\section*{The generalised Coulomb system of Makarov type}

\paragraph{Hamiltonian and units.}
A spinless, nonrelativistic particle of mass $\mu$ moves in the potential
\begin{equation}
V=-\frac{k}{r}+\frac{\hbar^2\,(B+C\cos\theta)}{2\mu r^2\sin^2\theta},
\end{equation}
with $k>0$ and real numbers $B$, $C$. The angle $\theta$ is measured from the positive $z$ axis, and $\rho=r\sin\theta$. With lengths in units of $a=\hbar^2/(\mu k)$ and energies in units of $E_*=\mu k^2/\hbar^2$,
\begin{equation}
H=-\frac12\nabla^2-\frac1r+\frac{B+C\cos\theta}{2r^2\sin^2\theta}.
\end{equation}

\paragraph{Why $m$ need not be an integer.}
A line of $f$ flux quanta along the axis is imposed through $\psi(\varphi+2\pi)=e^{-2\pi i f}\psi(\varphi)$. The azimuthal factor $e^{im\varphi}$ then has $m=M-f$ with integer $M$. All operators below act at fixed real $m$.

\paragraph{What is to be shown.}
A bound state is defined here as a solution with $E=-\kappa^2/2<0$ that is square integrable and bounded, the axis and the origin included. Assume $m^2+B\ge|C|$ and put
\begin{equation}
m_1=\sqrt{m^2+B-C},\qquad m_2=\sqrt{m^2+B+C},\qquad \sigma=\frac{m_1+m_2}{2}.
\end{equation}
In ordinary units the bound levels are
\begin{equation}\label{eq:result}
E_N=-\frac{\mu k^2}{2\hbar^2\nu^2},\qquad \nu=N+1+\frac{m_1+m_2}{2},\qquad N=0,1,2,\dots,
\end{equation}
each with $N+1$ independent states at the given $m$.

\section*{First route: differential equations in spherical coordinates}

\paragraph{Where the two indices come from.}
With $x=\cos\theta$, the azimuthal kinetic energy and the non-central term combine into partial fractions,
\begin{equation}
\frac{m^2+B+Cx}{1-x^2}=\frac{m_2^2}{2(1-x)}+\frac{m_1^2}{2(1+x)}.
\end{equation}
The Hamiltonian becomes
\begin{align}
H&=-\frac12\Big(\partial_r^2+\frac2r\partial_r\Big)+\frac{\Lambda}{2r^2}-\frac1r,\label{eq:sph}\\
\Lambda&=-\partial_x(1-x^2)\partial_x+\frac{m_2^2}{2(1-x)}+\frac{m_1^2}{2(1+x)}.
\end{align}
Since $\Lambda$ contains neither $r$ nor $\partial_r$, it commutes with $H$. Write its eigenvalue equation as $\Lambda\Theta=\lambda(\lambda+1)\Theta$.

\paragraph{Which index belongs to which pole.}
Near $x=1$ a trial power $(1-x)^p$ cancels the most singular terms if $2p^2=m_2^2/2$, so $p=\pm m_2/2$. There $1-x$ is proportional to $\rho^2$ at fixed $r$, and the solutions behave as $\rho^{\pm m_2}$ on the positive half axis. In the same way they behave as $\rho^{\pm m_1}$ on the negative half axis. For a vanishing index the second solution is logarithmic. Boundedness selects the upper signs and excludes the logarithm.

\paragraph{How the Jacobi polynomials arise.}
Substituting $\Theta=(1-x)^{m_2/2}(1+x)^{m_1/2}u(x)$ removes both poles:
\begin{equation}
(1-x^2)u''+\big[m_1-m_2-(2\sigma+2)x\big]u'+\big[\lambda(\lambda+1)-\sigma(\sigma+1)\big]u=0.
\end{equation}
This is Jacobi's equation. For a polynomial of degree $j$, the coefficient of $x^j$ vanishes when the last bracket equals $j(j+2\sigma+1)$. Because $\sigma(\sigma+1)+j(j+2\sigma+1)=(j+\sigma)(j+\sigma+1)$,
\begin{equation}
\lambda_j=j+\sigma,\qquad
\Theta_j=(1-x)^{m_2/2}(1+x)^{m_1/2}P_j^{(m_2,m_1)}(x),\qquad j=0,1,\dots
\end{equation}

\paragraph{Why no angular solution is missed.}
For two bounded solutions the boundary term $(1-x^2)(\Theta\tilde\Theta'-\tilde\Theta\Theta')$ vanishes at $x=\pm1$, so different eigenvalues give orthogonal functions. The Jacobi polynomials are complete for the weight $(1-x)^{m_2}(1+x)^{m_1}$. A further eigenfunction would be orthogonal to a complete set and hence zero. Every bound state can therefore be expanded in the $\Theta_j$, and each coefficient $R(r)$ obeys its own radial equation.

\paragraph{The radial step with non-integer $\lambda$.}
At the origin $R$ behaves as $r^{\lambda}$ or $r^{-\lambda-1}$, and boundedness selects the first. With $R=r^\lambda e^{-\kappa r}w(t)$ and $t=2\kappa r$, Eq.~\eqref{eq:sph} gives Kummer's equation,
\begin{equation}
t\,w''+(2\lambda+2-t)\,w'+\Big(\frac1\kappa-\lambda-1\Big)w=0.
\end{equation}
Its regular solution is ${}_1F_1(\lambda+1-1/\kappa;\,2\lambda+2;\,t)$. This grows as $e^t$ times a power, which makes $R$ non-normalisable, unless the first argument is $-n_r$ with $n_r=0,1,\dots$ In that case the series ends in a Laguerre polynomial, whatever the real value of $\lambda\ge0$:
\begin{equation}
\frac1\kappa=n_r+j+\sigma+1,\qquad
\psi\propto r^{\lambda_j}e^{-\kappa r}L_{n_r}^{(2\lambda_j+1)}(2\kappa r)\,\Theta_j\,e^{im\varphi}.
\end{equation}

\paragraph{The count.}
The energy depends on $n_r$ and $j$ through $N=n_r+j$, which proves Eq.~\eqref{eq:result}. At fixed $N$ the choices $j=0,\dots,N$ give $N+1$ orthogonal states. The degeneracy survives the non-central term because that term shifts every $\lambda_j$ by the same amount.

\section*{Second route: ladder operators in parabolic coordinates}

\paragraph{Why one multiplies by $r$.}
Let $\xi_1=r+z$ and $\xi_2=r-z$, so that $2r=\xi_1+\xi_2$ and $\rho^2=\xi_1\xi_2$. With $\partial_i=\partial/\partial\xi_i$,
\begin{equation}
\nabla^2=\frac2r\big(\partial_1\xi_1\partial_1+\partial_2\xi_2\partial_2\big)-\frac{m^2}{\xi_1\xi_2},\qquad
\frac{r\,(m^2+B+C\cos\theta)}{2\rho^2}=\frac{m_1^2}{4\xi_1}+\frac{m_2^2}{4\xi_2}.
\end{equation}
Multiplication by $r$ turns the Coulomb term into a constant and splits the rest into two commuting parts:
\begin{equation}\label{eq:rH}
rH=T_1+T_2-1,\qquad T_i=-\partial_i\xi_i\partial_i+\frac{m_i^2}{4\xi_i}.
\end{equation}

\paragraph{The algebra behind each part.}
With $D_i=\xi_i\partial_i+\frac12$, differentiation gives
\begin{equation}\label{eq:basic}
[T_i,\xi_i]=-2D_i,\qquad [D_i,\xi_i]=\xi_i,\qquad [D_i,T_i]=-T_i.
\end{equation}
For any $\kappa>0$ define
\begin{equation}
K_0^{(i)}=\frac{T_i}{\kappa}+\frac{\kappa\xi_i}{4},\qquad
K_\pm^{(i)}=\frac{\kappa\xi_i}{4}-\frac{T_i}{\kappa}\mp D_i.
\end{equation}
Dropping the label $i$ on the operators, Eq.~\eqref{eq:basic} yields the $su(1,1)$ relations $[K_0,K_\pm]=\pm K_\pm$ and $[K_-,K_+]=2K_0$. In the Casimir operator the derivatives cancel:
\begin{equation}\label{eq:cas}
K_0(K_0-1)-K_+K_-=\tfrac12(T\xi+\xi T)+D^2=\frac{m_i^2-1}{4}.
\end{equation}
By Eq.~\eqref{eq:rH}, the Schr\"odinger equation with $E=-\kappa^2/2$ reads
\begin{equation}\label{eq:sum}
\big(K_0^{(1)}+K_0^{(2)}\big)\psi=\frac1\kappa\,\psi.
\end{equation}

\paragraph{Which scalar product is meant.}
With the measure $d\xi$, integration by parts shows that $K_0$ is symmetric and positive and that $K_+$ is the adjoint of $K_-$. The physical volume element is $\frac12 r\,d\xi_1d\xi_2d\varphi$, so the algebra uses the physical measure divided by $r$. No bound state is lost, since a bounded, square-integrable function remains square integrable with the weight $1/r$. In the variable $\sqrt{\xi}$, $K_0$ is a radial Schr\"odinger operator in two dimensions with a confining potential. Its spectrum is therefore discrete and its eigenfunctions are complete.

\paragraph{Why the ladder has a lowest rung.}
On an eigenfunction of $K_0$ with eigenvalue $\gamma$, the operator $K_-$ acts as $D+\kappa\xi/2-\gamma$. It preserves boundedness and exponential decay and lowers $\gamma$ by one. Since $K_0$ is positive, repeated lowering ends at a function $\chi_0$ with $K_-\chi_0=0$. This first-order equation gives
\begin{equation}
\chi_0\propto\xi^{\gamma_0-1/2}e^{-\kappa\xi/2},
\end{equation}
where $\gamma_0$ is the eigenvalue of $\chi_0$. Equation~\eqref{eq:cas} requires $\gamma_0(\gamma_0-1)=(m_i^2-1)/4$, so $\gamma_0=(1\pm m_i)/2$. Boundedness selects $\gamma_0=(1+m_i)/2$.

\paragraph{Why it has no highest rung.}
Equation~\eqref{eq:cas} and $[K_-,K_+]=2K_0$ fix the norms of the raised and lowered functions. For normalised $\chi_n$ with $K_0\chi_n=(n+\gamma_0)\chi_n$, and a choice of phases,
\begin{equation}\label{eq:ladder}
K_+\chi_n=\sqrt{(n+1)(n+m_i+1)}\,\chi_{n+1},\qquad
K_-\chi_n=\sqrt{n(n+m_i)}\,\chi_{n-1}.
\end{equation}
The first coefficient is positive for every $n\ge0$. Each eigenvalue is simple, because the solution bounded at $\xi=0$ is unique up to a factor.

\paragraph{The count.}
The products $|n_1,n_2\rangle=\chi_{n_1}(\xi_1)\chi_{n_2}(\xi_2)e^{im\varphi}$ form a complete set at fixed $m$ and $\kappa$. They solve Eq.~\eqref{eq:sum} when
\begin{equation}
\frac1\kappa=n_1+n_2+1+\frac{m_1+m_2}{2}.
\end{equation}
They are bounded and decay as $e^{-\kappa r}$ times powers, so they are bound states. With $N=n_1+n_2$ this proves Eq.~\eqref{eq:result} again, and $n_1=0,\dots,N$ gives $N+1$ states.

\section*{What protects the degeneracy}

\paragraph{From a separation constant to an integral of motion.}
The difference $\kappa(K_0^{(2)}-K_0^{(1)})=T_2-T_1+zE$ contains the energy as a parameter. Replacing $E$ by $H$, placed on the right, defines
\begin{equation}
A=G+zH,\qquad G=T_2-T_1.
\end{equation}
Since $G$ commutes with $rH$, we have $r[G,H]=-[G,r]H$. Also $r[z,H]=[z,T_1+T_2]$. By Eq.~\eqref{eq:basic}, both $[G,r]$ and $[z,T_1+T_2]$ equal $D_1-D_2$, so
\begin{equation}
r[A,H]=\big([z,T_1+T_2]-[G,r]\big)H=0.
\end{equation}
In the original coordinates,
\begin{equation}
A=-z\nabla^2+\partial_z\,r\partial_r-\cos\theta+\frac{2B\cos\theta+C(1+\cos^2\theta)}{2r\sin^2\theta}.
\end{equation}
The first three terms are the $z$ component of the Runge--Lenz vector $\frac12(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p)-\mathbf r/r$, with $\mathbf p=-i\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$. On $|n_1,n_2\rangle$ the eigenvalue of $A$ is $[n_2-n_1+(m_2-m_1)/2]/\nu$, which is different for each state of a level.

\paragraph{Why two integrals are needed.}
The operator $A$ labels the states, and $\Lambda$ connects them. For the summed generators $K=K^{(1)}+K^{(2)}$ one has $D=r\partial_r+1$ and $T=rH+1=-\frac12r\partial_r^2-\partial_r+\Lambda/(2r)$. Their Casimir operator is
\begin{equation}
K_0(K_0-1)-K_+K_-=Tr+rT+D^2=\Lambda.
\end{equation}
Equation~\eqref{eq:ladder} then gives, within one level,
\begin{align}
\Lambda|n_1,n_2\rangle={}&\big[\nu(\nu-1)-n_1(n_1+m_1)-n_2(n_2+m_2)\big]|n_1,n_2\rangle\nonumber\\
&-\sqrt{(n_1+1)(n_1+m_1+1)\,n_2(n_2+m_2)}\;|n_1+1,n_2-1\rangle\nonumber\\
&-\sqrt{n_1(n_1+m_1)(n_2+1)(n_2+m_2+1)}\;|n_1-1,n_2+1\rangle.
\end{align}
The eigenvectors of this tridiagonal matrix are the states of the first route, with eigenvalues $\lambda_j(\lambda_j+1)$. A matrix that commutes with $A$ is diagonal in the parabolic basis. If it also commutes with $\Lambda$, which links all neighbouring states, its diagonal entries are equal. A perturbation that conserves $m$, $A$ and $\Lambda$ therefore cannot split the level in first order.

\paragraph{Why $\Lambda$ is not enough.}
Adding $g/(2r^2)$ with $g>0$ conserves $\Lambda$ and replaces $\lambda(\lambda+1)$ by $\lambda(\lambda+1)+g$ in the radial equation. Then
\begin{equation}
\frac1\kappa=N-j+\frac12+\sqrt{\big(j+\sigma+\tfrac12\big)^2+g}.
\end{equation}
This decreases strictly with $j$, so the level splits into $N+1$ distinct energies.

\section*{A model donor on a screw dislocation in germanium}

\paragraph{What the flux stands for.}
Place a donor on a straight screw dislocation along $z$, with Burgers vector $\mathbf b$, and keep one isotropic valley at wave vector $\mathbf Q$. In this model a circuit around the line advances the Bloch phase by $\mathbf Q\cdot\mathbf b$. The envelope $\psi$ compensates that phase, so $f=\mathbf Q\cdot\mathbf b/(2\pi)$. The $B$ term represents a repulsion from the line proportional to $\rho^{-2}$, and the $C$ term makes it unequal above and below the donor.

\paragraph{The numbers.}
Take $k=e^2/(4\pi\varepsilon_0\varepsilon)$ with the static dielectric constant of Ge, $\varepsilon=16.2$ (compiled value, Ioffe Institute). The assumed parameters are $\mu=0.2\,m_e$, $f=0.25$, $B=0.2$ and $C=0.1$, so the following results are the model's. The units are $a=4.29$ nm and $E_*=20.7$ meV. Since $B>|C|$, Eq.~\eqref{eq:result} holds for every $M$. The last three columns give binding energies in meV, for levels of one, two and three states.

\begin{center}
\begin{tabular}{rrccccc}
\hline
$M$ & $m$ & $m_1$ & $m_2$ & $-E_0$ & $-E_1$ & $-E_2$\\
\hline
$0$ & $-0.25$ & 0.403 & 0.602 & 4.59 & 1.66 & 0.845\\
$1$ & $0.75$ & 0.814 & 0.929 & 2.96 & 1.26 & 0.692\\
$-1$ & $-1.25$ & 1.289 & 1.365 & 1.91 & 0.937 & 0.554\\
\hline
\end{tabular}
\end{center}

Because $\sigma$ grows with $|m|$, the ground state has $M=0$. Its binding energy is 10.4 meV for $f=B=C=0$, falls to 6.64 meV with the flux alone, and falls to 4.59 meV with all three terms. The flux separates $M=1$ from $M=-1$ and leaves the degeneracy at each fixed $m$ intact.

Which $M$ is bound most strongly if the flux takes another value? The plot shows $-E_0$ against $f$ for $M=0,\pm1$ at $B=0.2$ and $C=0.1$, and for $M=0,1$ with the flux alone ($B=C=0$), where the binding is stronger. The levels $M=\pm1$ coincide at $f=0$ and move apart as $f$ grows, and at $f=1/2$ the level $M=1$ crosses $M=0$ and becomes the ground state, with or without the $B$ and $C$ terms.

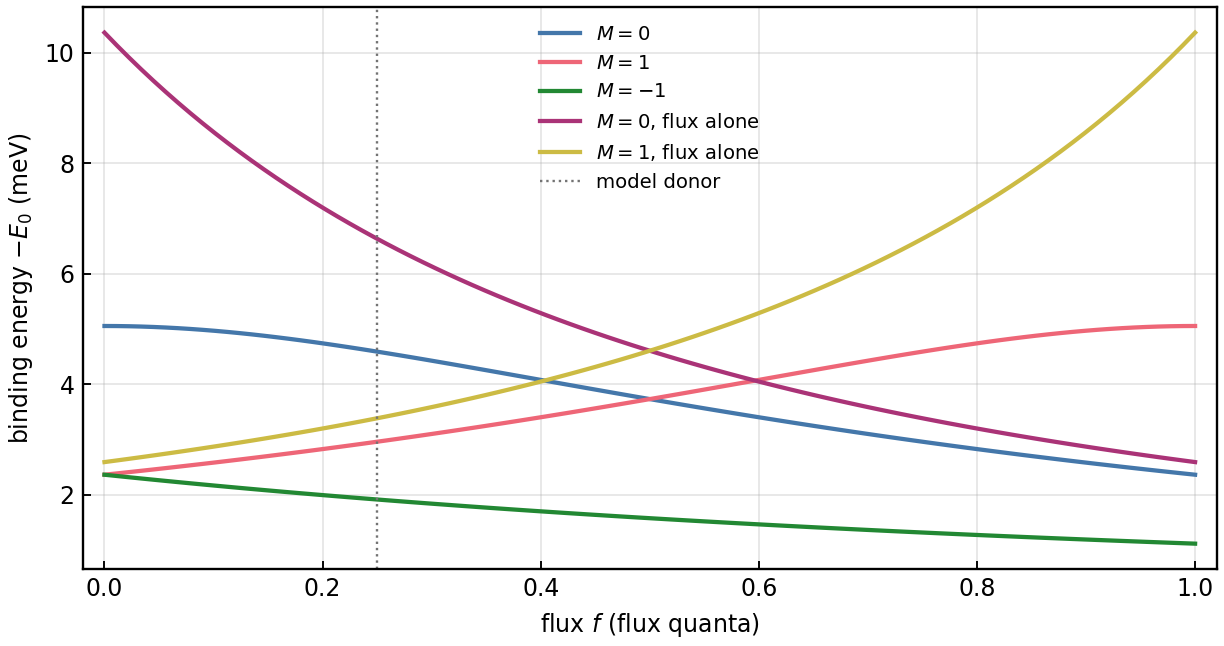

\section*{What each route assumes}

\paragraph{Both routes.}
The shared premises are a constant scalar mass, the stated potential at all distances, $k>0$, $E<0$, a flux confined to the axis, $m^2+B\ge|C|$ and boundedness. The inequality makes both indices real.

\paragraph{Boundedness is a separate premise.}
For $0<m_1<1$ the rejected lowest rung gives
\begin{equation}
\psi=\xi_1^{-m_1/2}\,\xi_2^{m_2/2}\,e^{-\kappa r}e^{im\varphi},\qquad \frac1\kappa=1+\frac{m_2-m_1}{2}.
\end{equation}
This function solves the Schr\"odinger equation off the axis and is square integrable, but it diverges on the negative half axis. The model donor with $M=0$ has $m_1<1$, and this solution would be bound by 8.58 meV, more strongly than the ground state found above. Requiring boundedness is thus an assumption about the dislocation core.

\paragraph{The first route.}
It needs the non-central term to be $r^{-2}$ times a function of $\theta$. It relies on the completeness of the Jacobi polynomials and on the growth of Kummer's function. It makes no use of $A$, and its angular part holds unchanged for any central potential. The degeneracy follows at the end, from the unit spacing of the $\lambda_j$ combined with the Coulomb condition $1/\kappa=n_r+\lambda+1$.

\paragraph{The second route.}
It needs $rV$ to be a function of $\xi_1$ plus a function of $\xi_2$, each of a form that closes the algebra. The added term $g/(2r^2)$ violates this, since it contributes $g/(\xi_1+\xi_2)$. The route relies on the positivity, discreteness and completeness of the spectral problem for $K_0$ in the measure $d\xi$, and on $E<0$ to make $\kappa$ real. It uses no property of the Jacobi or Kummer functions. The degeneracy follows because two ladders with equal steps share $N$ quanta in $N+1$ ways, and $A$ measures how they are shared.